# Appendix A. The core polarisation potential

## A.1 Conventions and result

Hartree atomic units are used, $\hbar=e=m_e=4\pi\varepsilon_0=1$, and the nuclei are fixed. Each atom is divided into a spherical closed-shell core and valence electrons. A static pseudopotential represents the frozen core, including exchange with it and orthogonality to it. The core polarisation potential (CPP) is the energy added when the core deforms in response to the charges around it.

Place one core, of static dipole polarisability $\alpha$, at the origin. The sources acting on it are point charges $q_k$ at $\mathbf r_k$: the valence electrons, with charge $-1$ at $\mathbf r_i$, and the other ions, with net charges $Z_B$ at $\mathbf R_B$. Define

$$
\mathbf F=-\sum_k q_k\frac{f(r_k)\,\mathbf r_k}{r_k^3}
=\sum_i\frac{f(r_i)\,\mathbf r_i}{r_i^3}-\sum_B Z_B\frac{f(R_B)\,\mathbf R_B}{R_B^3},
\tag{A1}
$$

where the cutoff $f(r)$ vanishes at the origin and tends to 1 at large $r$. For $f=1$, $\mathbf F$ is the Coulomb field of the sources at the centre of the core. The result to be derived is

$$
V_{\rm CPP}=-\frac{\alpha}{2}\,|\mathbf F|^2 .
\tag{A2}
$$

Expanding the square gives four terms,

$$
\begin{aligned}
V_{\rm CPP}={}&-\frac{\alpha}{2}\sum_i\frac{f(r_i)^2}{r_i^4}
-\alpha\sum_{i<j}\frac{\mathbf r_i\cdot\mathbf r_j}{r_i^3r_j^3}\,f(r_i)f(r_j)\\
&+\alpha\sum_{i,B}Z_B\frac{\mathbf r_i\cdot\mathbf R_B}{r_i^3R_B^3}\,f(r_i)f(R_B)
-\frac{\alpha}{2}\left|\sum_B Z_B\frac{f(R_B)\,\mathbf R_B}{R_B^3}\right|^2 .
\end{aligned}
\tag{A3}
$$

These are the one-body, two-body, electron–ion and ion–ion terms. Each unordered pair of electrons occurs twice in the square, which removes the factor $1/2$ from the two-body term. Several cores are taken to respond independently, so their potentials add, each with its own origin, $\alpha$ and $f$.

## A.2 Route I: perturbation theory in the states of the core

Hold the sources fixed. Let the isolated core have a spin-free Hamiltonian and a nondegenerate ground state $|0\rangle$ of zero angular momentum and even parity. Let $\hat\rho(\mathbf s)$ be its charge-density operator. The interaction of the sources with the mean density belongs to the static pseudopotential, which leaves the perturbation

$$
\hat W=\sum_k q_k\int d^3s\,\frac{\hat\rho(\mathbf s)-\langle0|\hat\rho(\mathbf s)|0\rangle}{|\mathbf r_k-\mathbf s|}.
\tag{A4}
$$

By construction $\langle0|\hat W|0\rangle=0$, so the energy shift begins at second order.

The Coulomb kernel has the Legendre expansion

$$
\frac{1}{|\mathbf r-\mathbf s|}=\sum_{l=0}^\infty\frac{r_<^{\,l}}{r_>^{\,l+1}}\,P_l(\hat{\mathbf r}\cdot\hat{\mathbf s}),
\tag{A5}
$$

where $r_<$ and $r_>$ are the smaller and the larger of $r$ and $s$. Retain the dipole part, $l=1$. It acts on the core as a vector of odd parity, and so connects $|0\rangle$ to odd-parity P states. Choose these as real triplets $|n\lambda\rangle$, with $\lambda=x,y,z$ and excitation energies $\Delta_n>0$. Sums over $n$ include the continuum.

Rotational symmetry fixes the angular form of the transition density, and with it the matrix elements of the core dipole $\hat{\boldsymbol\mu}=\int\mathbf s\,\hat\rho(\mathbf s)\,d^3s$:

$$
\langle n\lambda|\hat\rho(\mathbf s)|0\rangle=g_n(s)\frac{s_\lambda}{s},\qquad
\langle n\lambda|\hat\mu_{\lambda'}|0\rangle=\mu_n\delta_{\lambda\lambda'},\qquad
\mu_n=\frac{4\pi}{3}\int_0^\infty g_n s^3\,ds .
\tag{A6}
$$

We take each $g_n$ to be bounded, the last integral to converge absolutely, and $\mu_n\neq0$.

Insert (A5) and use $\int d\Omega_s\,\hat s_\lambda\,(\hat{\mathbf r}\cdot\hat{\mathbf s})=(4\pi/3)\,\hat r_\lambda$. The electrostatic potential of the transition density is then

$$
\frac{4\pi}{3}\,\hat r_\lambda\left[\frac{1}{r^2}\int_0^r g_ns^3\,ds+r\int_r^\infty g_n\,ds\right]
=\mu_n\frac{f_n(r)\,r_\lambda}{r^3},
\tag{A7}
$$

with

$$
f_n(r)=\frac{\int_0^r g_ns^3\,ds+r^3\int_r^\infty g_n\,ds}{\int_0^\infty g_ns^3\,ds}.
\tag{A8}
$$

This function tends to 1 at large $r$ and is $O(r^3)$ at small $r$. A cutoff thus arises from the penetration of the source into the core, and it removes the $r^{-4}$ singularity of the one-body term.

Multiplying (A7) by $q_k$ and summing over the sources gives

$$
\langle n\lambda|\hat W|0\rangle=-\mu_nF_{n,\lambda},
\tag{A9}
$$

where $\mathbf F_n$ is the field (A1) formed with $f_n$. The second-order Rayleigh–Schrödinger energy is therefore

$$
E^{(2)}=-\sum_{n,\lambda}\frac{|\langle n\lambda|\hat W|0\rangle|^2}{\Delta_n}
=-\sum_n\frac{\mu_n^2}{\Delta_n}\,|\mathbf F_n|^2 .
\tag{A10}
$$

To identify the coefficient, apply the same formula to a uniform field $\boldsymbol{\mathcal E}$, for which the perturbation is $-\hat{\boldsymbol\mu}\cdot\boldsymbol{\mathcal E}$. The shift is $-\mathcal E^2\sum_n\mu_n^2/\Delta_n$, and by definition of the polarisability it equals $-\alpha\mathcal E^2/2$. Hence

$$
\alpha=2\sum_n\frac{\mu_n^2}{\Delta_n}.
\tag{A11}
$$

Now assume that all dipole transitions share one radial shape, $f_n=f$. Then $\mathbf F_n=\mathbf F$ comes out of the sum in (A10), and $E^{(2)}=-\alpha|\mathbf F|^2/2$. In the adiabatic approximation the ground-state energy of the core at fixed sources serves as a potential for the valence electrons, which gives (A2). The two-body term is the cross term in the squared matrix element: one electron excites the core and another returns it to its ground state.

## A.3 Route II: integrating an oscillator out of the path integral

The second route lets the valence electrons move and uses no excited states of the core. Model the polarisable part of the core as a rigid spherical cloud of charge $-Q$ and mass $M$, with a bounded, non-negative density $w(s)$ normalised to 1. Its displacement $\mathbf u$ from the nucleus is bound harmonically with frequency $\omega$, and its dipole is $-Q\mathbf u$. In a uniform field the force balance $M\omega^2\mathbf u=-Q\boldsymbol{\mathcal E}$ gives

$$
\alpha=\frac{Q^2}{M\omega^2}.
\tag{A12}
$$

Let $\phi(r)$ be the potential of the density $w$. By Gauss's law,

$$
-\nabla\phi=\frac{f(r)\,\mathbf r}{r^3},\qquad f(r)=4\pi\int_0^r w(s)\,s^2\,ds ,
\tag{A13}
$$

so here the cutoff is the fraction of the cloud inside radius $r$. It is $O(r^3)$ at small $r$ and tends to 1 at large $r$, so $\mathbf F$ is bounded. The interaction of the displaced cloud with the sources is

$$
-Q\sum_kq_k\,\phi(|\mathbf r_k-\mathbf u|)=-Q\sum_kq_k\,\phi(r_k)+Q\,\mathbf u\cdot\mathbf F+\dots
\tag{A14}
$$

The first term belongs to the static pseudopotential. The model retains the term linear in $\mathbf u$ as the coupling.

At inverse temperature $\beta$ the partition function is an integral over imaginary-time paths with weight $e^{-\mathcal S}$. The valence paths close up to a permutation of the electrons. Since (A1) is symmetric in the electrons, the field $\mathbf F(\tau)$ along such paths has period $\beta$. The part of the action that contains the core is

$$
\mathcal S_c=\int_0^\beta d\tau\left[\frac M2\left(|\dot{\mathbf u}|^2+\omega^2|\mathbf u|^2\right)+Q\,\mathbf u\cdot\mathbf F(\tau)\right].
\tag{A15}
$$

Write $\mathbf u(\tau)=\sum_m\mathbf u_me^{i\nu_m\tau}$, with $\nu_m=2\pi m/\beta$ for all integers $m$ and $\mathbf u_{-m}=\mathbf u_m^*$, and expand $\mathbf F$ in the same way. With $D_m=M(\omega^2+\nu_m^2)$, completing the square gives

$$
\mathcal S_c=\beta\sum_m\left[\frac{D_m}{2}\left|\mathbf u_m+\frac{Q\mathbf F_m}{D_m}\right|^2-\frac{Q^2|\mathbf F_m|^2}{2D_m}\right].
\tag{A16}
$$

The shift of each $\mathbf u_m$ has unit Jacobian. Integration over the shifted variables yields the partition function of the free oscillator, which is independent of the valence paths. By (A12), the remaining contribution to the valence action is

$$
\mathcal S_{\rm eff}=-\frac{\alpha\beta}{2}\sum_m\frac{\omega^2}{\omega^2+\nu_m^2}\,|\mathbf F_m|^2
=-\frac\alpha2\int_0^\beta\!d\tau\int_0^\beta\!d\tau'\,K(\tau-\tau')\,\mathbf F(\tau)\cdot\mathbf F(\tau').
\tag{A17}
$$

The kernel has Fourier coefficients $\beta^{-1}\omega^2/(\omega^2+\nu_m^2)$, so it is the periodic solution of $-K''+\omega^2K=\omega^2\delta(\tau)$:

$$
K(\tau)=\frac{\omega}{2}\,\frac{\cosh[\omega(\beta/2-|\tau|)]}{\sinh(\beta\omega/2)},\qquad|\tau|\le\beta .
\tag{A18}
$$

Its integral over one period is 1, and for $\beta\omega\gg1$ it decays over a time $1/\omega$. The core therefore mediates a retarded interaction of each electron with itself and with the other sources.

Take $\omega\to\infty$ at fixed $\alpha$ and $f$. Each weight in the sum in (A17) rises monotonically to 1. Because $\mathbf F$ is bounded, Parseval's theorem applies, $\beta\sum_m|\mathbf F_m|^2=\int_0^\beta|\mathbf F|^2d\tau$, and

$$
\mathcal S_{\rm eff}\longrightarrow\int_0^\beta d\tau\left[-\frac\alpha2\,|\mathbf F(\tau)|^2\right].
\tag{A19}
$$

An action that is the time integral of a function of the instantaneous positions describes a potential equal to that function. This is again (A2), and it holds at every $\beta$.

## A.4 What each route assumes

**Common premises.** The nuclei are fixed and the core is spherical. The sources act on it through their Coulomb fields as point charges distinguishable from the core electrons, with exchange left to the static pseudopotential. The response is dipolar and linear. The coupling between the charge fluctuations of different cores is omitted, so neither dispersion between cores nor the field of one induced dipole at another core is included.

**Route I** allows any spectrum of excitation energies $\Delta_n$. It assumes that the core follows the sources adiabatically, truncates the energy at second order in $\hat W$, and drops the multipoles with $l\ne1$. It needs the further premise $f_n=f$ to reduce the sum of squares (A10) to a single square. If all sources lie outside the region occupied by the transition densities, (A8) gives $f_n=1$ and this premise is satisfied.

**Route II** assumes a single frequency, a rigid cloud and a coupling linear in the displacement. Within that model the Gaussian integral involves no expansion in the field. Adiabaticity enters as the limit $\omega\to\infty$, and the term it discards follows from (A17):

$$
\mathcal S_{\rm eff}-\int_0^\beta V_{\rm CPP}\,d\tau=\frac{\alpha\beta}{2}\sum_m\frac{\nu_m^2}{\omega^2+\nu_m^2}\,|\mathbf F_m|^2\ \ge0 .
\tag{A20}
$$

The instantaneous potential thus overweights the attraction from a field component of frequency $\nu_m$ by the factor $1+\nu_m^2/\omega^2$.

**Where the routes meet.** To first order in $\mathbf u$ the rigid cloud changes the charge density by $Q\,\mathbf u\cdot\nabla w$. It therefore has one dipole-allowed triplet, with $\Delta=\omega$, $\mu^2=Q^2/(2M\omega)$ and $g\propto w'(s)$. Equation (A11) then reproduces (A12). For a smooth, rapidly decaying $w$, integration by parts gives

$$
\int_0^r w's^3\,ds+r^3\int_r^\infty w'\,ds=-3\int_0^r ws^2\,ds ,
\tag{A21}
$$

so the cutoff (A8) reduces to (A13).

## A.5 Bond length of a model K₂ molecule

Take two identical cores with $Z=1$ a distance $R$ apart, and two valence electrons in a singlet. All parameters are assumed, and the results belong to the model. Each core has $\alpha$ = 5 bohr³ and a cloud $w\propto e^{-s^2/a^2}$ with $a$ = 2 bohr, for which (A13) gives

$$
f_a(r)=\operatorname{erf}(r/a)-\frac{2r}{\sqrt\pi\,a}\,e^{-r^2/a^2}.
\tag{A22}
$$

Without the CPP, both electrons occupy one orbital of density proportional to $e^{-x^2/b^2}$, where $x$ is the distance from the bond midpoint and $b$ = 5 bohr at every $R$. The binding curve without the CPP is $\kappa(R-R_0)^2/2$ plus a constant, with $R_0$ = 7.5 bohr and $\kappa$ = 0.006 hartree/bohr².

Let $d=R/2$. Averaging the orbital density over directions about one core gives the mean square field of one electron,

$$
A=\int_0^\infty dr\,\frac{r}{\sqrt\pi\,bd}\left[e^{-(r-d)^2/b^2}-e^{-(r+d)^2/b^2}\right]\frac{f_a(r)^2}{r^4}.
\tag{A23}
$$

The mean field of one electron points towards the midpoint. Squared widths add when Gaussians are convolved, so its magnitude is $G=f_c(d)/d^2$ with $c^2=a^2+b^2$. The field of the other ion points the opposite way and has magnitude $H=f_a(R)/R^2$. Averaging (A3) and summing over both cores gives

$$
\langle V_{\rm CPP}\rangle=-2\alpha A-2\alpha G^2+4\alpha GH-\alpha H^2 .
\tag{A24}
$$

To first order in $\alpha$ this average adds to the binding curve, and the minimum moves by

$$
\delta R=-\frac1\kappa\left.\frac{d\langle V_{\rm CPP}\rangle}{dR}\right|_{R_0}.
\tag{A25}
$$

| Term | Average | Energy at $R_0$ (meV) | Contribution to $\delta R$ (Å) |
|---|---|---|---|
| One-body | $-2\alpha A$ | −510 | −0.159 |
| Two-body | $-2\alpha G^2$ | −50.4 | 0.0197 |
| Electron–ion | $4\alpha GH$ | 132 | 0.0882 |
| Ion–ion | $-\alpha H^2$ | −43.0 | −0.0743 |
| Total | | −472 | −0.125 |

Core polarisation shortens the model bond from 3.97 Å to 3.84 Å. The one-body and ion–ion terms contract the bond, while the two-body and electron–ion terms lengthen it. The one-body term alone would give 1.27 times the contraction produced by the full square.

The mean energy $\langle V_{\rm CPP}\rangle$ and its four terms in (A24) are plotted against $R$ for $\alpha$ = 5 bohr³, $a$ = 2 bohr and $b$ = 5 bohr. By (A25) the slope of each curve at $R_0$ sets its contribution to $\delta R$: the one-body and ion–ion terms rise with $R$ there and contract the bond, while the two-body and electron–ion terms fall and lengthen it. The total rises at $R_0$, but less steeply than the one-body term.

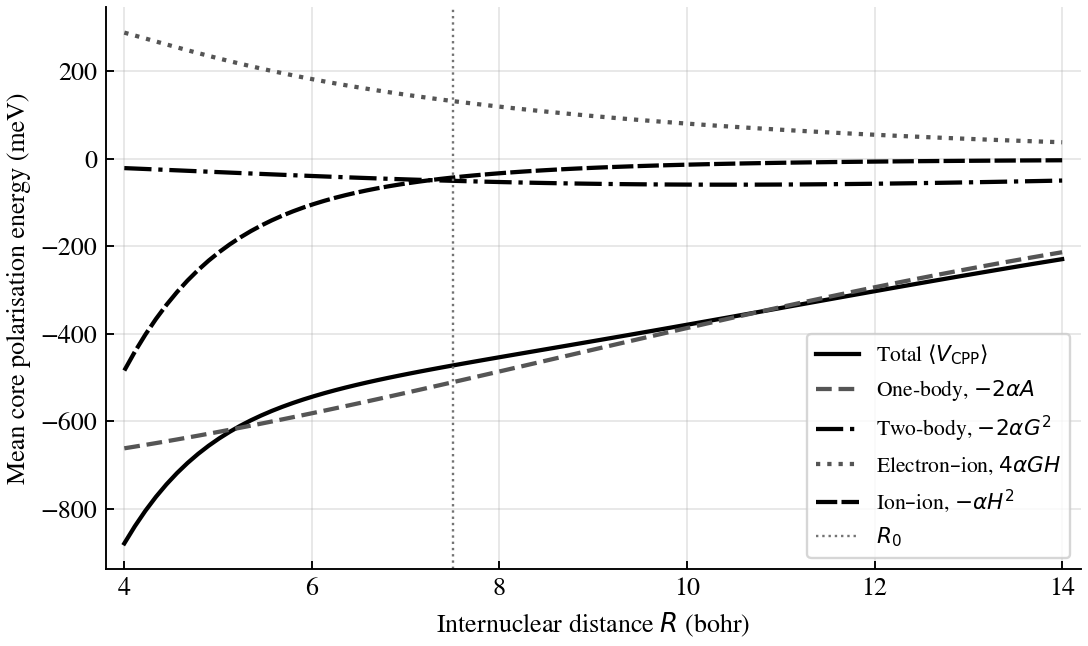

